\section*{Where alkyl decomposition changes route: elimination against homolysis}

A triisobutylaluminium monomer in the gas phase can lose an isobutyl group in two ways. In $\beta$-hydride elimination a hydrogen atom moves from the second carbon of the group to aluminium, and isobutene leaves:
\begin{equation}
\mathrm{Al}(i\text{-}\mathrm{C_4H_9})_3 \rightarrow \mathrm{HAl}(i\text{-}\mathrm{C_4H_9})_2 + i\text{-}\mathrm{C_4H_8}.
\end{equation}
In homolysis the Al--C bond breaks and each fragment keeps one electron of the bond:
\begin{equation}
\mathrm{Al}(i\text{-}\mathrm{C_4H_9})_3 \rightarrow {}^{\bullet}\mathrm{Al}(i\text{-}\mathrm{C_4H_9})_2 + {}^{\bullet}i\text{-}\mathrm{C_4H_9}.
\end{equation}

The five problems below find the temperature at which the two routes are equally fast, and then what that temperature says about the fate of the molecules. They share these premises. Both steps are irreversible and first order in the monomer, and no other process adds or removes monomer. The rate constants follow the Arrhenius law with temperature-independent parameters,
\begin{equation}
k_b = A_b\,e^{-E_b/(RT)}, \qquad k_h = A_h\,e^{-E_h/(RT)},
\end{equation}
where $b$ marks elimination, $h$ marks homolysis, $E_b$ and $E_h$ are molar energies and $R$ is the gas constant. Each constant counts events per molecule, summed over its three isobutyl groups.

At each \textbf{Predict} line, stop and commit to an answer before reading the solution.

\subsection*{Problem 1. What decides the product ratio?}

A closed parcel of gas holds $N_0$ monomers at time $t=0$ and stays at constant temperature. Find the numbers $N_b$ and $N_h$ of molecules that have reacted by each route at time $t$, and their ratio.

\textbf{Predict.} Does the ratio $N_h/N_b$ drift as the monomer is used up?

\paragraph{Solution.} Both routes draw on the same $N$ molecules, so
\begin{equation}
\frac{dN}{dt} = -(k_b+k_h)N, \qquad N = N_0\,e^{-(k_b+k_h)t}.
\end{equation}
Homolysis adds $k_hN\,dt$ events in the interval $dt$. Integration from 0 to $t$ gives
\begin{equation}
N_h = \frac{k_h}{k_b+k_h}\,N_0\left[1-e^{-(k_b+k_h)t}\right].
\end{equation}
Exchanging the labels $b$ and $h$ gives $N_b$. The bracket and the denominator cancel in the ratio:
\begin{equation}
\frac{N_h}{N_b} = \frac{k_h}{k_b} \equiv \rho .
\end{equation}
The ratio does not drift. At constant temperature it depends neither on time nor on the amount of monomer. With the abbreviations $\Delta E = E_h-E_b$ and $a = A_h/A_b$,
\begin{equation}
\rho(T) = a\,e^{-\Delta E/(RT)} .
\end{equation}

The number of isobutyl groups drops out as well. Each group has one Al--C bond and one hydrogen on its second carbon. If the prefactors were quoted per group, both would be multiplied by 3, and $a$ would stay the same.

\subsection*{Problem 2. Where do the two rates cross?}

Let $E_h>E_b$. Find the temperature $T^*$ at which the rates are equal, the condition for it to exist, and the faster route on each side.

\textbf{Predict.} Homolysis has the higher barrier. What must its prefactor do for homolysis to win at any temperature?

\paragraph{Solution.} Take the logarithm of the ratio:
\begin{equation}
\ln\rho = \ln a - \frac{\Delta E}{RT}.
\end{equation}
Equal rates mean $\ln\rho=0$, which gives
\begin{equation}
T^* = \frac{\Delta E}{R\ln a} = \frac{E_h-E_b}{R\,\ln(A_h/A_b)} .
\end{equation}
Since $\Delta E>0$, this temperature is positive and finite if and only if $a>1$. The prefactor of homolysis must therefore exceed that of elimination. For $a\le 1$ the second term keeps $\ln\rho$ negative at every finite temperature, and elimination is faster throughout.

The direction follows from the derivative
\begin{equation}
\frac{d\ln\rho}{dT} = \frac{\Delta E}{RT^2} > 0 .
\end{equation}
The ratio rises steadily with temperature, so there is one crossing. For $E_h>E_b$ and $A_h>A_b$, elimination is faster below $T^*$ and homolysis is faster above it.

\subsection*{Problem 3. How sharp is the change?}

Keep $\Delta E>0$ and $a>1$. Express the share of homolysis in the total rate, $\phi = k_h/(k_b+k_h)$, through $T^*$. Find its slope at $T^*$ and the temperature $T_f$ at which $\phi$ has a chosen value $f$.

\textbf{Predict.} Are the temperatures for $f=1/10$ and $f=9/10$ equally far from $T^*$?

\paragraph{Solution.} Divide numerator and denominator by $k_h$ to get $\phi = 1/(1+1/\rho)$. The result of Problem 2 lets us replace $\ln a$ by $\Delta E/(RT^*)$:
\begin{equation}
\phi(T) = \frac{1}{1+\exp\left[\dfrac{\Delta E}{R}\left(\dfrac1T-\dfrac1{T^*}\right)\right]} .
\end{equation}
Differentiation gives
\begin{equation}
\frac{d\phi}{dT} = \phi(1-\phi)\frac{\Delta E}{RT^2},
\qquad
\left.\frac{d\phi}{dT}\right|_{T^*} = \frac{\Delta E}{4RT^{*2}} = \frac{\ln a}{4T^*},
\end{equation}
because $\phi=1/2$ at the crossing. For the last part, $\phi=f$ means $\rho=f/(1-f)$, so
\begin{equation}
\frac{1}{T_f} = \frac{R}{\Delta E}\left[\ln a - \ln\frac{f}{1-f}\right].
\end{equation}
A positive $T_f$ requires $f/(1-f)<a$.

The values $f=1/10$ and $f=9/10$ give logarithms $-\ln 9$ and $+\ln 9$. Their temperatures, which both exist for $a>9$, are equally far from $T^*$ on a scale of $1/T$. On a scale of $T$ they are not: equal steps in $1/T$ are larger steps in $T$ on the hot side, so the upper half of the window is the wider one.

\subsection*{Problem 4. What if the gas is heated through the crossing?}

The parcel now starts at $T_0$ and warms at the constant rate $q=dT/dt$ to a final temperature above $T^*$. Let $\Delta E>0$. Bound the fraction $Y_h$ of the original molecules that react by homolysis.

\textbf{Predict.} The gas ends up where homolysis is faster. Must most molecules then have reacted by homolysis?

\paragraph{Solution.} Follow the surviving fraction $s=N/N_0$. With $dt=dT/q$ the rate law of Problem 1 becomes
\begin{equation}
\frac{ds}{dT} = -\frac{k_b+k_h}{q}\,s,
\qquad
s(T) = \exp\left[-\frac1q\int_{T_0}^{T}(k_b+k_h)\,dT'\right].
\end{equation}
Of the molecules that react between $T$ and $T+dT$, the share $\phi(T)$ does so by homolysis. Choose a checkpoint temperature $T_1$ on the way up and split the molecules into two groups.
\begin{itemize}
\item The fraction $1-s(T_1)$ reacts below $T_1$. Since $\phi$ rises with temperature, its homolysis yield is at most $\phi(T_1)\,[1-s(T_1)]$.
\item The fraction $s(T_1)$ reaches $T_1$. Its homolysis yield is at most $s(T_1)$, even if every one of these molecules reacts by homolysis.
\end{itemize}
Adding the two and dropping the negative product gives
\begin{equation}
Y_h \le \phi(T_1) + s(T_1) .
\end{equation}
The answer to the prediction is no. If few molecules survive to a checkpoint at which $\phi$ is still small, homolysis remains a minor route whatever the final temperature. The crossing compares rates at one temperature, whereas the yield also depends on how many molecules are left to react there.

\subsection*{Problem 5. Triisobutylaluminium monomer}

Apply the results to a model of the monomer with these assumed Arrhenius parameters:

\begin{center}
\begin{tabular}{lcc}
Route & Assumed $A$ (s$^{-1}$) & Assumed $E$ (kJ/mol) \\
\hline
$\beta$-hydride elimination & 10¹² & 120 \\
Homolysis & 10¹⁶ & 250 \\
\end{tabular}
\end{center}

(a) Find $T^*$ and the window from $\phi=1/10$ to $\phi=9/10$. (b) Find how $T^*$ moves if $A_h$ is ten times larger. (c) The gas is heated from 300 K at 10000 K/s to a final temperature above $T^*$. Bound the homolysis yield with a checkpoint at 800 K.

\textbf{Predict.} Which route consumes most of the monomer in part (c)?

\paragraph{Solution.} (a) The barrier difference is 130 kJ/mol and $\ln a$ is 9.21. Both are positive, so the crossing exists:
\begin{equation}
T^* = \frac{\Delta E}{R\ln a},
\end{equation}
which is 1698 K. As a check, insert this temperature into the two Arrhenius laws separately. Elimination gives 2.03 × 10⁸ s$^{-1}$ and homolysis gives 2.03 × 10⁸ s$^{-1}$.

The window follows from Problem 3 with $\ln[f/(1-f)]=\mp\ln 9$. It runs from 1371 K to 2229 K. It extends 327 K below the crossing and 532 K above it, with the wider half on the hot side as derived.

(b) A tenfold $A_h$ adds $\ln 10$ to the denominator:
\begin{equation}
T^*_{\mathrm{new}} = \frac{\Delta E}{R(\ln a+\ln 10)} .
\end{equation}
The crossing moves down to 1358 K. The prefactor enters through its logarithm, yet the shift is 340 K, so the value of $T^*$ belongs to the assumed parameters.

(c) At the checkpoint the share of homolysis in the rate is
\begin{equation}
\phi(T_1) = \frac{1}{1+\exp\left[\dfrac{\Delta E}{R}\left(\dfrac1{T_1}-\dfrac1{T^*}\right)\right]},
\end{equation}
which is 3.25 × 10⁻⁵. The exponent that governs survival is
\begin{equation}
X = \frac1q\int_{T_0}^{T_1}(k_b+k_h)\,dT .
\end{equation}
Numerical integration gives 58.6 for $X$, so the surviving fraction $s(T_1)=e^{-X}$ is 3.44 × 10⁻²⁶. The bound $\phi(T_1)+s(T_1)$ on the homolysis yield is therefore 3.25 × 10⁻⁵.

Elimination consumes most of the monomer in this model, although the gas ends above $T^*$. The molecules have reacted almost entirely by the checkpoint, which lies below the crossing, and there elimination is the faster route.

The surviving fraction $s$ and the share $\phi$ of homolysis in the total rate are plotted against temperature for heating from 300 K at 10000 K/s, with the assumed Arrhenius parameters. The monomer is used up while $\phi$ is still close to zero, so hardly any molecules are left when the gas reaches $T^*$, marked by the vertical line.

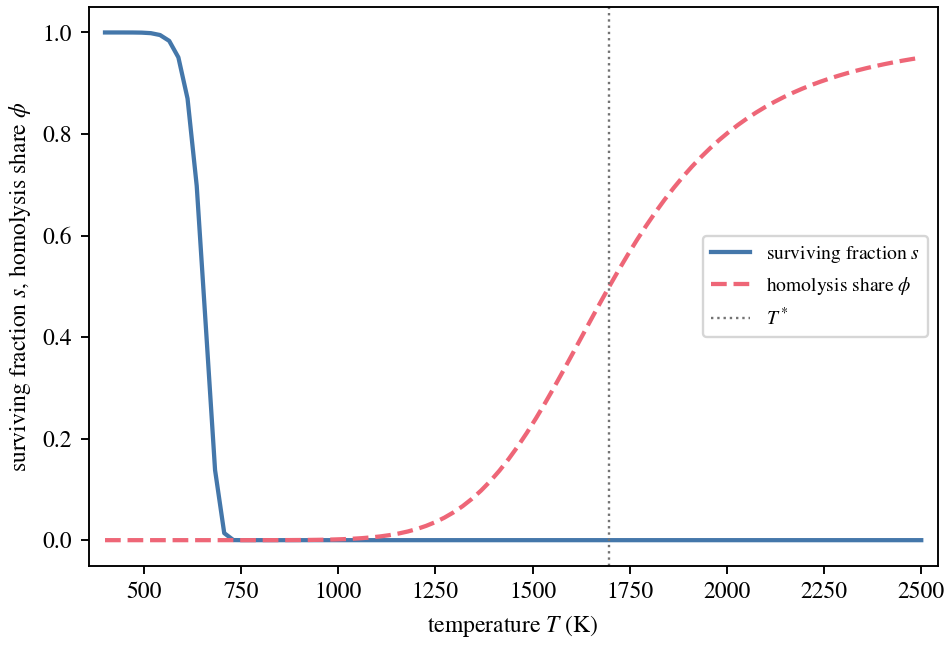

